\section*{Appendix. Trap capacity and injection voltage from the programming slope}

\subsection*{Premises and conventions}

A model charge-trap cell has a silicon-rich nitride trapping layer into which electrons tunnel uniformly over the channel area. Its threshold voltage $V$ is measured from the threshold of the cell with empty traps. The trapped charge sits at a fixed mean depth, so $V$ is proportional to the number of trapped electrons, and $V=V_m$ when all traps are filled. An injected electron is captured with probability $1-V/V_m$, and captured electrons stay. The tunnel current varies as $\exp[(G-V)/v_0]$, where $G$ is the gate voltage and $v_0$ is a constant voltage. With a constant rate $A$, in volts per second,
\begin{equation}
\frac{dV}{dt}=A\left(1-\frac{V}{V_m}\right)\exp\!\left(\frac{G-V}{v_0}\right).
\label{rate}
\end{equation}
The gate receives pulses of equal duration $t_p$, with heights $G_n=G_0+nh$ for $n=1,2,\dots$ and step $h>0$. The two parameters $V_m$ and $v_0$ are to be found from the slope of threshold against pulse height.

\subsection*{From the pulse train to the slope}

The distance to saturation in units of $v_0$ is
\begin{equation}
u=\frac{V_m-V}{v_0}.
\label{u}
\end{equation}
With $V=V_m-v_0u$, equation \eqref{rate} separates during pulse $n$:
\begin{equation}
-\frac{e^{-u}}{u}\,du=\frac{A}{V_m}\,e^{(G_n-V_m)/v_0}\,dt .
\end{equation}
Let $E_1(u)=\int_u^\infty e^{-t}\,t^{-1}dt$. Integration over the pulse gives
\begin{equation}
E_1(u_n)-E_1(u_{n-1})=\frac{At_p}{V_m}\,e^{(G_n-V_m)/v_0}.
\end{equation}
The right-hand sides form a geometric series. Its sum is
\begin{equation}
E_1(u_n)=B\,e^{G_n/v_0}+C,\qquad
B=\frac{At_p}{V_m}\,\frac{e^{-V_m/v_0}}{1-e^{-h/v_0}},\qquad
C=E_1(u_0)-B\,e^{G_0/v_0}.
\label{stair}
\end{equation}
The constant $C$ carries the memory of the start. Late in the pulse train, where $|C|\ll E_1(u_n)$, it is dropped, and the points $(G_n,V_n)$ lie on the smooth curve $E_1(u)=B\,e^{G/v_0}$. The programming slope $s=dV/dG$ is defined as the slope of this curve. Since $du/dG=-s/v_0$, differentiation gives $s\,e^{-u}/u=E_1(u)$, or
\begin{equation}
s(u)=u\,e^{u}E_1(u)=\int_0^\infty\frac{e^{-y}}{1+y/u}\,dy ,
\label{slope}
\end{equation}
where the integral follows from the substitution $t=u+y$. The step $h$ and the rate $A$ have dropped out.

The identity $1/(1+z)=1-z+z^2/(1+z)$ with $z=y/u$ turns \eqref{slope} into
\begin{equation}
s=1-\frac{v_0}{V_m-V}+r,\qquad 0<r<\frac{2v_0^2}{(V_m-V)^2}.
\label{first}
\end{equation}
For $V_m-V\gg v_0$ the slope is therefore $1-v_0/(V_m-V)$ to first order.

The same first-order law follows from the premise of a slowly varying slope. The logarithm of $s\,e^{-u}/u=B\,e^{G/v_0}$, differentiated with respect to $G$, gives
\begin{equation}
v_0\,\frac{d\ln s}{dG}=1-s\left(1+\frac1u\right).
\label{slow}
\end{equation}
If the left side is set to zero, $s=u/(1+u)=1-1/u+O(u^{-2})$. Because $ds/dG=-(s/v_0)\,ds/du$, equation \eqref{slow} also supplies the derivative needed for the error analysis:
\begin{equation}
s'(u)\equiv\frac{ds}{du}=s\left(1+\frac1u\right)-1 .
\label{deriv}
\end{equation}
By the integral in \eqref{slope}, $s$ rises monotonically from 0 to 1 as $u$ runs from 0 to infinity. Each slope between 0 and 1 thus fixes one value of $u$.

\subsection*{Readings}

The following readings were made for this exercise and rounded as data are. The slopes belong to the smooth curve at the stated thresholds.

\begin{center}
\begin{tabular}{ccc}
\hline
Reading $i$ & $V_i$ (V) & $s_i$ \\
\hline
1 & 6.00 & 0.941 \\
2 & 12.00 & 0.852 \\
3 & 9.00 & 0.916 \\
\hline
\end{tabular}
\end{center}

Each threshold has a standard error $\sigma_V=0.02$ V, and each slope has a standard error $\sigma_s=0.001$, rounding included. All these errors are independent. The traps were empty at the start, and the gate voltage had risen by at least 6 V above $G_0$ when reading 1 was taken. Readings 1 and 2 determine the parameters. Reading 3 is kept for a test.

\subsection*{Inversion}

The numerical solution of $s(u_i)=s_i$ with \eqref{slope} gives
\begin{equation}
u_1=15.06,\qquad u_2=4.995.
\end{equation}
Definition \eqref{u} supplies two linear equations, $V_m=V_1+v_0u_1$ and $V_m=V_2+v_0u_2$. Their solution is
\begin{equation}
v_0=\frac{V_2-V_1}{u_1-u_2},\qquad
V_m=\frac{u_1V_2-u_2V_1}{u_1-u_2}.
\label{solve}
\end{equation}
The readings yield $v_0=0.596$ V and $V_m=14.98$ V.

The dropped constant $C$ can now be bounded. With $C$ retained, differentiation of \eqref{stair} gives $s=u\,e^u[E_1(u)-C]$, so the relative change of the slope is $-C/E_1(u)$. Since $-B\,e^{G_0/v_0}<C<E_1(u_0)$ and $u_0=V_m/v_0$, its magnitude at reading 1 is below the larger of
\begin{equation}
\frac{E_1(V_m/v_0)}{E_1(u_1)}\qquad\text{and}\qquad
\frac{1}{e^{(G-G_0)/v_0}-1}.
\end{equation}
With the inferred parameters and the stated gate rise, both are less than a tenth of $\sigma_s$. At the higher thresholds of readings 2 and 3 both bounds are smaller still, because $E_1(u)$ and $G$ have grown.

\subsection*{What the first-order law does to the answer}

Let $\ell=1-s$ be the slope loss. If $r$ in \eqref{first} is dropped, $1/\ell=(V_m-V)/v_0$, a straight line in $V$. The line through readings 1 and 2 gives
\begin{equation}
v_0^{(1)}=\frac{V_2-V_1}{1/\ell_1-1/\ell_2}=0.589\ \mathrm{V},\qquad
V_m^{(1)}=V_2+\frac{v_0^{(1)}}{\ell_2}=15.98\ \mathrm{V}.
\end{equation}
To see the origin of the difference from \eqref{solve}, expand the integral in \eqref{slope} further:
\begin{equation}
s=1-\frac1u+\frac2{u^2}-\frac6{u^3}+O(u^{-4}),\qquad
\frac1\ell=u+2-\frac2u+O(u^{-2}).
\label{shift}
\end{equation}
The leading correction to $1/\ell$ is the constant 2. It leaves the gradient of the line, and hence $v_0$, unchanged, but it moves the intercept, so that $V_m^{(1)}\simeq V_m+2v_0$ at large $u_1$ and $u_2$. At reading 1 the term $r$ equals 0.0074, which exceeds $\sigma_s$. For this reason the inversion uses the full function \eqref{slope}.

The full function runs almost parallel to the first-order line, somewhat less than 2 above it at the readings, and the gap narrows toward saturation. Plotted is $1/\ell$ against the threshold $V$, with $v_0=0.596$ V and $V_m=14.98$ V held fixed in both curves. Readings 1 and 2 lie on the full curve by construction, so a straight line drawn through them reaches zero beyond $V_m$.

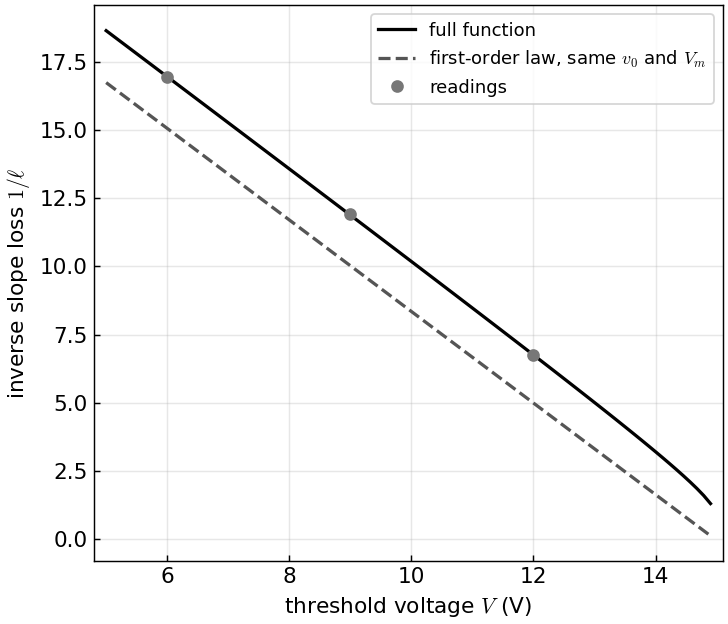

\subsection*{Propagation of random errors}

Small errors $\delta V_i$ and $\delta s_i$ shift the two linear equations through the combination
\begin{equation}
\delta W_i=\delta V_i+v_0\,\delta u_i=\delta V_i+\frac{v_0}{s'(u_i)}\,\delta s_i .
\label{W}
\end{equation}
Differentiation of $V_m=V_i+v_0u_i$ gives $\delta V_m=\delta W_i+u_i\,\delta v_0$ for $i=1,2$, and therefore
\begin{equation}
\delta v_0=\frac{\delta W_2-\delta W_1}{u_1-u_2},\qquad
\delta V_m=\frac{u_1\,\delta W_2-u_2\,\delta W_1}{u_1-u_2}.
\label{linear}
\end{equation}
Let $w_i$ be the standard error of $W_i$, with $w_i^2=\sigma_V^2+[v_0\sigma_s/s'(u_i)]^2$. For independent readings,
\begin{equation}
\sigma_{v_0}^2=\frac{w_1^2+w_2^2}{(u_1-u_2)^2},\qquad
\sigma_{V_m}^2=\frac{u_1^2w_2^2+u_2^2w_1^2}{(u_1-u_2)^2},
\end{equation}
\begin{equation}
\mathrm{cov}(v_0,V_m)=\frac{u_1w_2^2+u_2w_1^2}{(u_1-u_2)^2}>0 .
\end{equation}
The numbers are $w_1=0.17$ V and $w_2=0.033$ V, and the result of the inversion is
\begin{equation}
v_0=(0.596\pm0.017)\ \mathrm{V},\qquad
V_m=(14.98\pm0.10)\ \mathrm{V},
\end{equation}
with correlation coefficient 0.94. An overestimate of $v_0$ thus tends to accompany an overestimate of $V_m$.

On this scale the first-order value $V_m^{(1)}$ is more than five standard errors too high, while $v_0^{(1)}$ agrees with $v_0$ within one standard error.

The inequality $w_1>w_2$ has its origin in \eqref{deriv}. For large $u$, $s'(u)=1/u^2+O(u^{-3})$, so a slope error enters \eqref{W} with the weight
\begin{equation}
\frac{v_0}{s'(u)}\simeq\frac{(V_m-V)^2}{v_0}.
\end{equation}
Far from saturation the loss varies slowly with $V$, and a given slope error corresponds to a large shift in voltage. Reading 1 supplies 75\,\% of the variance of $V_m$.

\subsection*{A common error of the gate scale}

Suppose that the true gate step is $(1+\epsilon)h$ where $h$ is recorded, with $|\epsilon|\ll1$. Both reported slopes are then too large by the factor $1+\epsilon$, so $\delta s_i=\epsilon s_i$. These errors are fully correlated and are inserted in \eqref{linear} before any squaring:
\begin{equation}
\delta v_0=\frac{\epsilon v_0}{u_1-u_2}\left[\frac{s_2}{s'(u_2)}-\frac{s_1}{s'(u_1)}\right],\qquad
\delta V_m=\frac{\epsilon v_0}{u_1-u_2}\left[\frac{u_1s_2}{s'(u_2)}-\frac{u_2s_1}{s'(u_1)}\right].
\end{equation}
For an assumed $\epsilon=0.1\,\%$ the shifts are $\delta v_0=-0.014$ V and $\delta V_m=-0.046$ V. Both inferred parameters come out too low.

\subsection*{Test with the third reading}

The inferred parameters give $u_3=(V_m-V_3)/v_0=10.03$ and, by \eqref{slope}, a predicted slope of 0.9158. From \eqref{linear},
\begin{equation}
v_0\,\delta u_3=\frac{(u_1-u_3)\,\delta W_2+(u_3-u_2)\,\delta W_1}{u_1-u_2}-\delta V_3 .
\end{equation}
The standard error of the prediction is therefore
\begin{equation}
\sigma_3=\frac{s'(u_3)}{v_0}\left[\sigma_V^2+\frac{(u_1-u_3)^2w_2^2+(u_3-u_2)^2w_1^2}{(u_1-u_2)^2}\right]^{1/2}=0.0011.
\end{equation}
The reported slope 0.916 differs from the prediction by less than the combined standard error $(\sigma_3^2+\sigma_s^2)^{1/2}$. The third reading is consistent with the model.

\subsection*{Values behind the readings}

The slopes were computed from \eqref{slope} with $V_m=15$ V and an assumed $v_0=0.6$ V, then rounded to three decimals. Both inferred parameters lie within one standard error of these values. They are parameters of the model cell defined by \eqref{rate}.